From the Ohmic Keldysh action to a Langevin equation: one damped mode

A density matrix evolves along two paths at once, x₊(t) for the ket and x₋(t) for the bra. For a coordinate coupled linearly to a harmonic Ohmic bath, the semiclassical limit turns this pair into one fluctuating path:

    M Ẍ + Mγ Ẋ + V′(X) = ξ(t),   ⟨ξ(t)ξ(t′)⟩ → 2MγkT δ(t−t′).

This page derives the equation and then solves one harmonic mode, for which the step to a Langevin equation requires no truncation of the potential.

1. Model and conventions

The coordinate x has mass M and an analytic potential V. The bath oscillators have coordinates x_j, masses m_j, frequencies ω_j and couplings c_j:

    H = ½ p²/M + V(x) + Σ_j [ ½ p_j²/m_j + ½ m_j ω_j² (x_j − c_j x/(m_j ω_j²))² ].

At the initial time t₀ the density matrix is a product of a system part and a thermal part of the uncoupled bath at temperature T. Dots are time derivatives, primes on V are derivatives with respect to position, and k is Boltzmann's constant. Spectra are two-sided: S(ω) = ∫ dτ exp(iωτ) ⟨ξ(τ)ξ(0)⟩. The bath is strictly Ohmic, which means

    J(ω) = (π/2) Σ_j c_j²/(m_j ω_j) δ(ω−ω_j) = Mγω   for all ω > 0.

Introduce the mean path X = (x₊+x₋)/2 and the difference q = x₊−x₋, so that x± = X ± q/2.

2. The action in X and q

Kinetic part. The difference of the kinetic terms is ½M(ẋ₊² − ẋ₋²) = M Ẋ q̇. Integration by parts gives −q M Ẍ plus a boundary term. At the final time q = 0, because we ask for the diagonal of the density matrix. At t₀ the boundary term Fourier transforms the initial density matrix over q, which produces the Wigner function of X and the momentum MẊ.

Potential part. The even powers of q cancel:

    V(X+q/2) − V(X−q/2) = q V′(X) + q³ V‴(X)/24 + O(q⁵).

Bath part. The bath acts through the force B = Σ_j c_j x_j. The bath is harmonic and thermal, so B is Gaussian and its influence is fixed by two functions, the response to X and the symmetrised correlation K.

The response of B to X is χ(τ) = Σ_j c_j²/(m_j ω_j) sin ω_jτ = −dΓ/dτ, with Γ(τ) = Σ_j c_j²/(m_j ω_j²) cos ω_jτ. Integrating by parts,

    ∫ χ(t−t′)X(t′)dt′ = Γ(0)X(t) − Γ(t−t₀)X(t₀) − ∫ Γ(t−t′)Ẋ(t′)dt′,

where t′ runs from t₀ to t. The first term cancels the force from the x² term in the coupling. For the Ohmic bath

    Γ(τ) = (2/π) ∫₀^∞ dω [J(ω)/ω] cos ωτ = 2Mγ δ(τ).

Half of the delta function lies inside the range t′ < t, so the last term is −MγẊ(t). The middle term is an impulse at t₀ and is absorbed in the initial velocity.

A thermal bath oscillator has ⟨x_j²⟩ = [ħ/(2m_jω_j)] coth(ħω_j/2kT). Therefore

    K(τ) = (ħ/π) ∫₀^∞ dω J(ω) coth(ħω/2kT) cos ωτ,

and its spectrum is

    S(ω) = Mγ ħω coth(ħω/2kT).

Collecting the parts, the path weight for t > t₀ is exp(iA/ħ) with

    iA/ħ = −(i/ħ) ∫dt q [MẌ + MγẊ + V′(X)]
           − (1/2ħ²) ∫∫ dt dt′ q(t) K(t−t′) q(t′)
           − (i/ħ) ∫dt [q³ V‴(X)/24 + O(q⁵)].

3. The semiclassical limit

Set q = ħy and let ħ → 0 with y, X, T, M, γ and V fixed. The first line becomes −i∫ y[…], without ħ. The second becomes −½∫∫ yKy. The third becomes −iħ²∫ y³V‴/24 plus terms of order ħ⁴, and it vanishes. This scaling is the reason for dropping q³ while keeping q².

The quadratic term is the average of a phase over a Gaussian force ξ with zero mean and covariance K:

    exp[−½ ∫∫ yKy] = ⟨exp(i ∫ yξ)⟩.

Such a force exists because S(ω) ≥ 0. The remaining exponent is linear in y, and integration over y gives a delta functional that enforces

    MẌ + MγẊ + V′(X) = ξ(t).

In a forward time discretisation each new position enters its own equation with a constant coefficient. The Jacobian is then a constant and goes into the normalisation.

The noise simplifies in the same limit. The partial-fraction series of coth, with ν_n = 2πnkT/ħ, gives

    S(ω) = 2MγkT [1 + 2 Σ_{n≥1} ω²/(ω²+ν_n²)].

At fixed ω the sum vanishes as ħ → 0. Since Σ 1/n² = π²/6, the relative excess over 2MγkT is at most (ħω/kT)²/12. The spectrum tends to the constant 2MγkT, and the correlation function tends to 2MγkT δ(t−t′).

4. The smallest model: one harmonic mode

Take V = ½MΩ²X². Then V‴ and all higher derivatives vanish, and the Langevin equation with the full spectrum S(ω) follows at any ħ. What remains of the semiclassical limit is the replacement of S(ω) by a constant, and the model shows its effect in closed form.

The decay rates λ₁ and λ₂ satisfy λ₁+λ₂ = γ and λ₁λ₂ = Ω²:

    λ₁,₂ = γ/2 ± √(γ²/4 − Ω²).

We take Ω < γ/2, so both rates are real and positive. The initial data decay, and the long-time state is Gaussian because X is linear in ξ.

White noise first. The response to a unit impulse is

    G(t) = [exp(−λ₂t) − exp(−λ₁t)] / [M(λ₁−λ₂)]   for t > 0.

With ⟨ξξ⟩ = 2MγkT δ(t−t′) the variance is

    ⟨X²⟩_cl = 2MγkT ∫₀^∞ G(t)² dt = kT/(MΩ²).

The position density is therefore proportional to exp(−V/kT), the Boltzmann distribution. The same integral with shifted arguments gives, for t ≥ 0,

    ⟨X(t)X(0)⟩_cl = [kT/(MΩ²)] [λ₁ exp(−λ₂t) − λ₂ exp(−λ₁t)] / (λ₁−λ₂).

Now the full quantum noise. In frequency space

    ⟨X²⟩ = (ħγ/πM) ∫₀^∞ dω ω coth(ħω/2kT) / [(Ω²−ω²)² + γ²ω²].

Insert the series for S(ω). The denominator equals (ω²+λ₁²)(ω²+λ₂²), and for ν > 0

    ∫₀^∞ dω ω² / [(ω²+λ₁²)(ω²+λ₂²)(ω²+ν²)] = π / [2γ(Ω²+γν+ν²)].

The constant part of the spectrum reproduces kT/(MΩ²), so

    ⟨X²⟩ = (kT/M) [1/Ω² + 2 Σ_{n≥1} 1/(Ω²+γν_n+ν_n²)].

Each denominator is (ν_n+λ₁)(ν_n+λ₂). Partial fractions turn the sum into digamma functions ψ, with ν₁ = 2πkT/ħ:

    ⟨X²⟩ = kT/(MΩ²) + ħ/[πM(λ₁−λ₂)] · [ψ(1+λ₁/ν₁) − ψ(1+λ₂/ν₁)].

This is the closed-form position variance of the Ohmic mode. Comparison with the white-noise result is immediate. Every term of the sum is positive and smaller than 1/ν_n², hence

    0 < ⟨X²⟩ − kT/(MΩ²) < ħ²/(12MkT).

As ħ → 0 the difference vanishes and the general statement is recovered. With u = ħΩ/kT, the relative correction lies below u²/12 whenever Ω < γ/2.

5. Numbers

The model system is one flexural mode of a silicon nitride beam in nitrogen process gas at 300 K. The gas is represented by the Ohmic bath. The assumed parameters are an effective mass M = 5 × 10⁻¹⁴ kg, a frequency Ω/2π = 100 kHz and a damping ratio γ/Ω = 2.5. They give:

    damping rate γ = 1.57 × 10⁶ s⁻¹
    decay rates λ₁ = 1.26 × 10⁶ s⁻¹ and λ₂ = 3.14 × 10⁵ s⁻¹
    white-noise spectrum 2MγkT = 6.51 × 10⁻²⁸ N² s
    root-mean-square displacement √(kT/MΩ²) = 0.458 nm
    correlation after 2000 ns, relative to t = 0: 0.684
    quantum parameter u = 1.60 × 10⁻⁸
    upper bound u²/12 on the relative variance correction: 2.13 × 10⁻¹⁷

For this model mode the bound justifies white noise in the position variance.

To make the correction visible, keep the same damping ratio and choose larger values of u. Define r = ⟨X²⟩MΩ²/kT, which is 1 for white noise. The closed form gives:

    u = 0.5:  r = 1.0182,  upper bound 1+u²/12 = 1.0208
    u = 1:  r = 1.0647,  upper bound 1+u²/12 = 1.0833
    u = 2:  r = 1.2118,  upper bound 1+u²/12 = 1.3333

Direct integration over the noise spectrum reproduces these three values of r. The differences r − 1 come entirely from the frequency dependence of the noise, since the harmonic potential contributes no q³ term.

The gap between r and its upper bound widens as u grows. The plot shows the closed form for r and the bound 1+u²/12 against u, with the damping ratio held at γ/Ω = 2.5; the horizontal line marks the white-noise value r = 1.

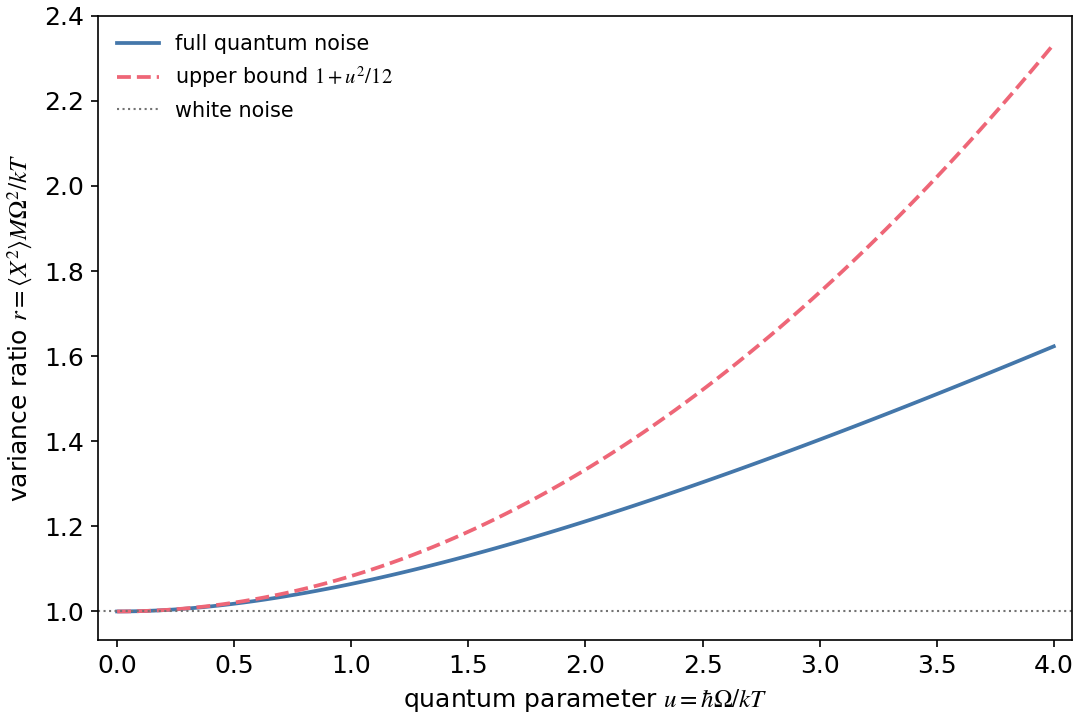

6. Position and velocity behave differently

The velocity variance has an additional factor ω² in its integrand. With white noise,

    ⟨Ẋ²⟩_cl = (2γkT/πM) ∫₀^∞ dω ω² / [(Ω²−ω²)² + γ²ω²] = kT/M,

which is equipartition. With the full spectrum and ħ > 0, coth tends to 1 at large ω and the integrand of ⟨Ẋ²⟩ tends to ħγ/(πMω). Its integral grows as the logarithm of the upper limit and diverges.

The order of operations therefore matters for the strictly Ohmic bath. Taking ħ → 0 at each frequency and then integrating gives kT/M. Integrating at fixed ħ > 0 gives infinity. The position variance has no such conflict: its integrand falls as 1/ω³, and the bound in section 4 controls the limit.